Dear colleague,

The heat absorbed in one exposure field displaces the wafer at places that it has not yet warmed. In a large, freely sliding wafer this displacement is set by the amount of heat, whatever its radial profile, provided that the heat is spread axisymmetrically about the centre of the wafer and lies inside the radius at which you look. I derive it below for a disc of finite radius, obtain from the solution the conditions under which it falls as $1/r$, and convert it into the overlay error that you would read in a later field.

\paragraph{Premises.}
I use polar coordinates $(r,\theta)$ about the centre of the wafer. The temperature rise above a uniform, stress-free initial state is $T(r,t)$, and the radial displacement $u(r,t)$ is positive outward. Tensile stress is positive, and a prime means $\partial/\partial r$.
\begin{enumerate}
\item The wafer is a homogeneous, isotropic, linearly elastic disc of radius $R$ and thickness $h$. Its Young's modulus $E$, Poisson ratio $\nu$, linear expansion coefficient $\alpha$, heat capacity per volume $\rho c$ and thermal conductivity $k$ are constants. The resist adds neither stiffness nor heat capacity.
\item The disc stays flat and is in plane stress, with small strains. Temperature and in-plane displacement are uniform through the thickness.
\item The disc slides freely: no in-plane force acts on its faces or its rim. Inertia is left out, so that the stresses are in equilibrium at each instant, and the centre is held as the origin of displacement.
\item A heat $Q$ is deposited at $t=0$, axisymmetrically about the centre. It then spreads by Fourier conduction, unaffected by the deformation, and none of it leaves through the faces or the rim.
\end{enumerate}

\paragraph{The enclosed heat.}
By the fourth premise the temperature obeys
\begin{equation}
\frac{\partial T}{\partial t}=\frac{D}{r}\,\bigl(rT'\bigr)',
\qquad D=\frac{k}{\rho c},
\qquad T'(R,t)=0 .
\label{eq:heat}
\end{equation}
A ring of radius $s$ and width $ds$ holds the heat $\rho c\,T\,2\pi s h\,ds$. The fraction of $Q$ that lies inside the radius $r$ is therefore
\begin{equation}
f(r,t)=\frac{2\pi\rho c h}{Q}\int_0^r T(s,t)\,s\,ds .
\label{eq:f}
\end{equation}
Differentiating with respect to time and inserting \eqref{eq:heat} makes the integrand a total derivative, so that
\begin{equation}
Q\,\frac{\partial f}{\partial t}=2\pi k h\,r\,T'(r,t).
\label{eq:flux}
\end{equation}
The enclosed heat thus changes by the flow across the circle of radius $r$, and a rearrangement within that circle leaves it as it is. At the rim the right side vanishes, and $f(R,t)=1$ for all $t\ge 0$.

\paragraph{The elastic equation.}
An axisymmetric radial displacement stretches a radial line element by $u'$ and a circumference by $u/r$. Hooke's law in plane stress, with the thermal strain added, relates these strains to the radial and hoop stresses:
\begin{equation}
u'=\frac{\sigma_r-\nu\sigma_\theta}{E}+\alpha T,
\qquad
\frac{u}{r}=\frac{\sigma_\theta-\nu\sigma_r}{E}+\alpha T .
\label{eq:hooke}
\end{equation}
Adding $\nu$ times either equation to the other eliminates one stress and gives
\begin{equation}
\begin{aligned}
\sigma_r&=\frac{E}{1-\nu^2}\Bigl[u'+\nu\frac{u}{r}-(1+\nu)\alpha T\Bigr],\\
\sigma_\theta&=\frac{E}{1-\nu^2}\Bigl[\frac{u}{r}+\nu u'-(1+\nu)\alpha T\Bigr].
\end{aligned}
\label{eq:stress}
\end{equation}
Consider an element between $r$ and $r+dr$ that subtends the angle $d\theta$. Its two curved sides carry the net outward force $h\,(r\sigma_r)'\,dr\,d\theta$, and its two straight sides carry the net inward force $h\,\sigma_\theta\,dr\,d\theta$. By the third premise there is no other force, so
\begin{equation}
\sigma_r'+\frac{\sigma_r-\sigma_\theta}{r}=0 .
\label{eq:balance}
\end{equation}
Apart from the common factor $E/(1-\nu^2)$, the first term is $u''+\nu u'/r-\nu u/r^2-(1+\nu)\alpha T'$ and the second is $(1-\nu)(u'/r-u/r^2)$. In their sum the Poisson ratio cancels from the terms in $u$, which leaves
\begin{equation}
u''+\frac{u'}{r}-\frac{u}{r^2}
=\Bigl[\frac{(ru)'}{r}\Bigr]'
=(1+\nu)\alpha T' .
\label{eq:ode}
\end{equation}

\paragraph{Solution.}
One integration, with a constant that I call $2B$, gives
\begin{equation}
\frac{(ru)'}{r}=(1+\nu)\alpha T+2B .
\label{eq:first}
\end{equation}
Multiplying by $r$ and integrating again gives
\begin{equation}
u=\frac{(1+\nu)\alpha}{r}\int_0^r T(s,t)\,s\,ds+Br+\frac{C}{r}.
\label{eq:second}
\end{equation}
For bounded $T$ the first term vanishes as $r\to0$, so the condition $u(0,t)=0$ requires $C=0$. The remaining integral is the one in \eqref{eq:f}. Hence
\begin{equation}
u=\frac{Af}{r}+Br,
\qquad
A=\frac{(1+\nu)\,\alpha\,Q}{2\pi\rho c h},
\label{eq:A}
\end{equation}
where $A$ has the dimension of an area.

The free rim fixes $B$. From \eqref{eq:f} we have $Af'/r=(1+\nu)\alpha T$, so that $u'=(1+\nu)\alpha T-Af/r^2+B$. When this is put into \eqref{eq:stress} the local temperature cancels from the radial stress:
\begin{equation}
\sigma_r=\frac{E}{1-\nu^2}\Bigl[(1+\nu)B-(1-\nu)\frac{Af}{r^2}\Bigr].
\label{eq:sigmar}
\end{equation}
Setting $\sigma_r=0$ at $r=R$, where $f=1$, we find
\begin{equation}
B=\frac{1-\nu}{1+\nu}\,\frac{A}{R^2},
\qquad
u(r,t)=\frac{A}{r}\Bigl[f(r,t)+\frac{1-\nu}{1+\nu}\,\frac{r^2}{R^2}\Bigr].
\label{eq:full}
\end{equation}
This holds for any bounded axisymmetric temperature profile under the four premises. Young's modulus has dropped out, $B$ is constant in time, and the profile enters through the enclosed fraction alone. For heat spread evenly over the disc, $f=r^2/R^2$ and $T=Q/(\pi R^2h\rho c)$, and \eqref{eq:full} reduces to the free expansion $u=\alpha Tr$.

\paragraph{The far field.}
Suppose that the heat lies within some radius $b$. Then $f=1$ for every $r\ge b$, whatever the value of $b$ and whatever the profile inside it. Letting $R\to\infty$ at fixed $r$ removes the second term of \eqref{eq:full}, and we have the result
\begin{equation}
u(r)=\frac{A}{r}=\frac{(1+\nu)\,\alpha\,Q}{2\pi\rho c h\,r}
\qquad (r\ge b,\; R\to\infty).
\label{eq:far}
\end{equation}
Every circle that surrounds the heat gains the same area, $2\pi ru=(1+\nu)\alpha Q/(\rho c h)$. Spreading the heat over a larger area lowers the temperature in inverse proportion, so the area integral of the thermal strain, and with it the displacement outside, is unchanged.

For a finite disc and an arbitrary profile, \eqref{eq:full} gives the relative departure from \eqref{eq:far} as
\begin{equation}
\frac{u-A/r}{A/r}=-(1-f)+\frac{1-\nu}{1+\nu}\,\frac{r^2}{R^2}.
\label{eq:departure}
\end{equation}
The phrase ``outside the heated zone'' therefore means that the fraction $1-f$ of the heat beyond $r$ is small, and ``large wafer'' means that $r^2/R^2$ is small. Heat that has passed the radius $r$ lowers the displacement there, and the free rim raises it.

\paragraph{How long the far field lasts.}
To follow $1-f$ in time, take an unbounded plate and a Gaussian deposit of initial width $a$:
\begin{equation}
T(r,t)=\frac{Q}{\pi\rho c h\,w^2}\,e^{-r^2/w^2},
\qquad w^2=a^2+4Dt .
\label{eq:gauss}
\end{equation}
Both sides of the differential equation in \eqref{eq:heat} then equal $4D\,(r^2/w^4-1/w^2)\,T$, so this is a solution. The integral \eqref{eq:f} gives $f=1-e^{-r^2/w^2}$, which tends to 1 at large $r$ as it must, and
\begin{equation}
u(r,t)=\frac{A}{r}\Bigl(1-e^{-r^2/w^2}\Bigr).
\label{eq:ugauss}
\end{equation}
This lies within a chosen fraction $\delta$ of \eqref{eq:far} as long as $r^2/w^2\ge\ln(1/\delta)$, that is, for
\begin{equation}
t\le t_\delta=\frac{1}{4D}\Bigl[\frac{r^2}{\ln(1/\delta)}-a^2\Bigr],
\label{eq:window}
\end{equation}
provided that the bracket is positive. During this interval the central temperature falls in proportion to $1/w^2$, while the displacement at $r$ stays within $\delta$ of a constant.

\paragraph{The overlay error.}
Let the earlier layer have been printed, and the tool aligned, with the wafer at $T=0$. A later field is printed at one instant $t$, without correction, and you measure it after the wafer has returned to $T=0$. I define the overlay error $\boldsymbol{\Delta}$ as the position of the new feature minus that of its partner in the earlier layer, and I count the part caused by the heat $Q$.

The tool aims at the position $\mathbf{x}$ that the partner has on the cold wafer. It marks the material point whose cold position $\mathbf{X}$ satisfies $\mathbf{X}+\mathbf{u}(\mathbf{X})=\mathbf{x}$, where $\mathbf{u}$ is the radial vector of length $u$. After cooling the mark sits at $\mathbf{X}$. To first order in the strain, and in the range of \eqref{eq:far},
\begin{equation}
\boldsymbol{\Delta}=\mathbf{X}-\mathbf{x}=-\mathbf{u}(\mathbf{x})=-A\,\frac{\mathbf{x}}{|\mathbf{x}|^2}.
\label{eq:overlay}
\end{equation}
For $\alpha>0$ the error points toward the heated field. Put the centre of the later field at $(r_0,0)$ and write $\mathbf{x}=(r_0+\xi,\eta)$. To first order in $\xi/r_0$ and $\eta/r_0$,
\begin{equation}
\Delta_x=-\frac{A}{r_0}+\frac{A}{r_0^2}\,\xi,
\qquad
\Delta_y=-\frac{A}{r_0^2}\,\eta .
\label{eq:field}
\end{equation}
You would read a translation together with two magnification errors of equal size and opposite sign. Adding an isotropic field magnification $m$ changes the two slopes to $m\pm A/r_0^2$, and the larger of their magnitudes is $|m|+A/r_0^2$. To remove them you therefore need separate magnifications along the two axes. The rim term of \eqref{eq:full} adds $-B\mathbf{x}$ to the error, which a single magnification of the whole wafer removes.

\paragraph{A high-dose KrF exposure.}
Take thick resist on a silicon wafer with $h=0.725$~mm, and a dose of 200~mJ/cm$^2$ on a central field of sides $L_x=26$~mm and $L_y=33$~mm. For silicon I use the compiled values $\alpha=2.6$~ppm/K (Kaye and Laby Online, NPL), $k=130$~W/(m\,K) (Ioffe Institute), and $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa, $C_{44}=79.51$~GPa (Oses 2018). To meet the first premise I replace the cubic crystal by an isotropic model plate with the orientation-averaged (Voigt) bulk and shear moduli,
\begin{equation}
\kappa=\frac{C_{11}+2C_{12}}{3},\qquad
G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\nu=\frac{3\kappa-2G}{2(3\kappa+G)}=0.218.
\label{eq:voigt}
\end{equation}
I assume a heat capacity $\rho c=1.6$~J/(cm$^3$\,K), and I assume that a fraction 0.5 of the dose becomes heat in the wafer at $t=0$. I also assume the Gaussian deposit \eqref{eq:gauss}, with its mean square radius $a^2$ set equal to that of the rectangle, $(L_x^2+L_y^2)/12$. The numbers that follow belong to this model.

The inputs give $Q=0.858$~J, $a=12.1$~mm, $D=81.2$~mm$^2$/s and $A=373$~nm\,mm. For a later field centred at $r_0=52$~mm, equation \eqref{eq:field} gives a translation of 7.17~nm toward the heated field and magnification errors of $\pm$0.138~nm/mm. A free rim at $R=150$~mm adds $Br_0=0.553$~nm to the translation, or 7.7\,\% of the far-field value.

In the unbounded plate the central temperature rise starts at 1.60~K. After 1~s it has fallen to 0.499~K, yet \eqref{eq:ugauss} still gives a translation of 7.14~nm. After 10~s a fraction 0.45 of the heat has passed $r_0$, and the translation is down to 3.93~nm. With $\delta=0.01$, equation \eqref{eq:window} says that the later field carries the far-field translation of 7.17~nm, to within that fraction, if you print it at any time up to 1.35~s after the first.

The radial displacement \eqref{eq:ugauss} of the unbounded plate is plotted against $r$ on logarithmic axes at $t=0$, 1~s and 10~s, with the same $A$, $a$ and $D$, together with the far field $A/r$. The three profiles differ widely inside the heated zone, but each joins the same line $A/r$ once the radius encloses nearly all the heat. The place where they join moves outward as the heat spreads, so that the later field at $r_0=52$~mm is still on that line after 1~s and well below it after 10~s.

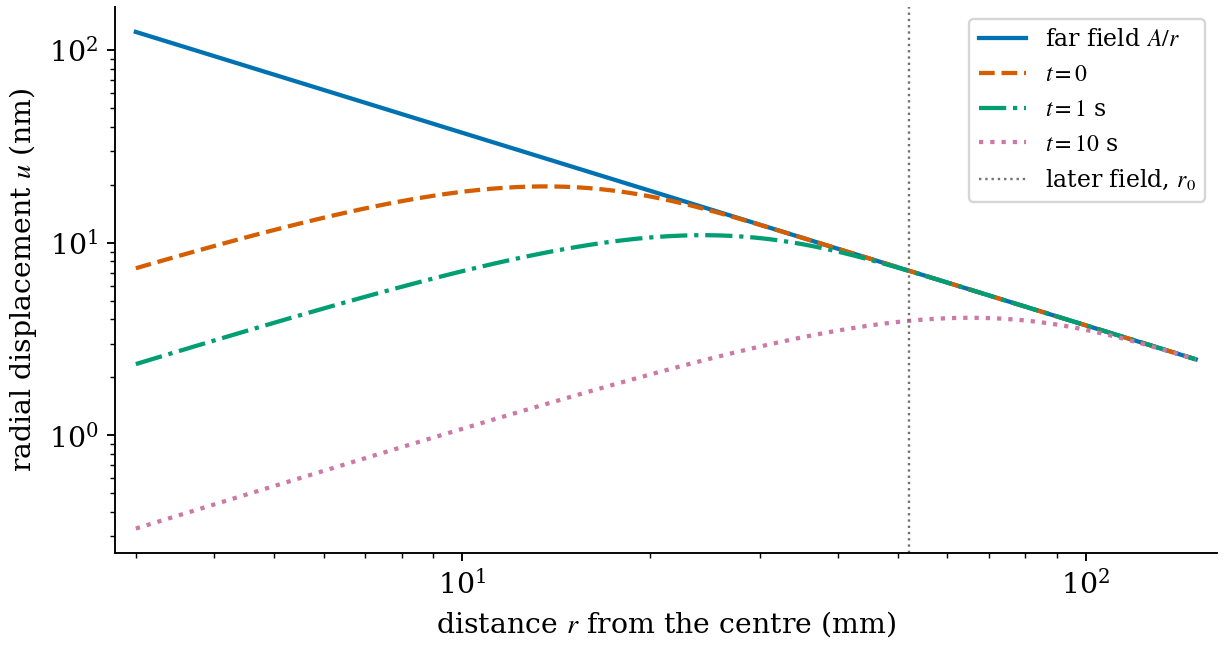

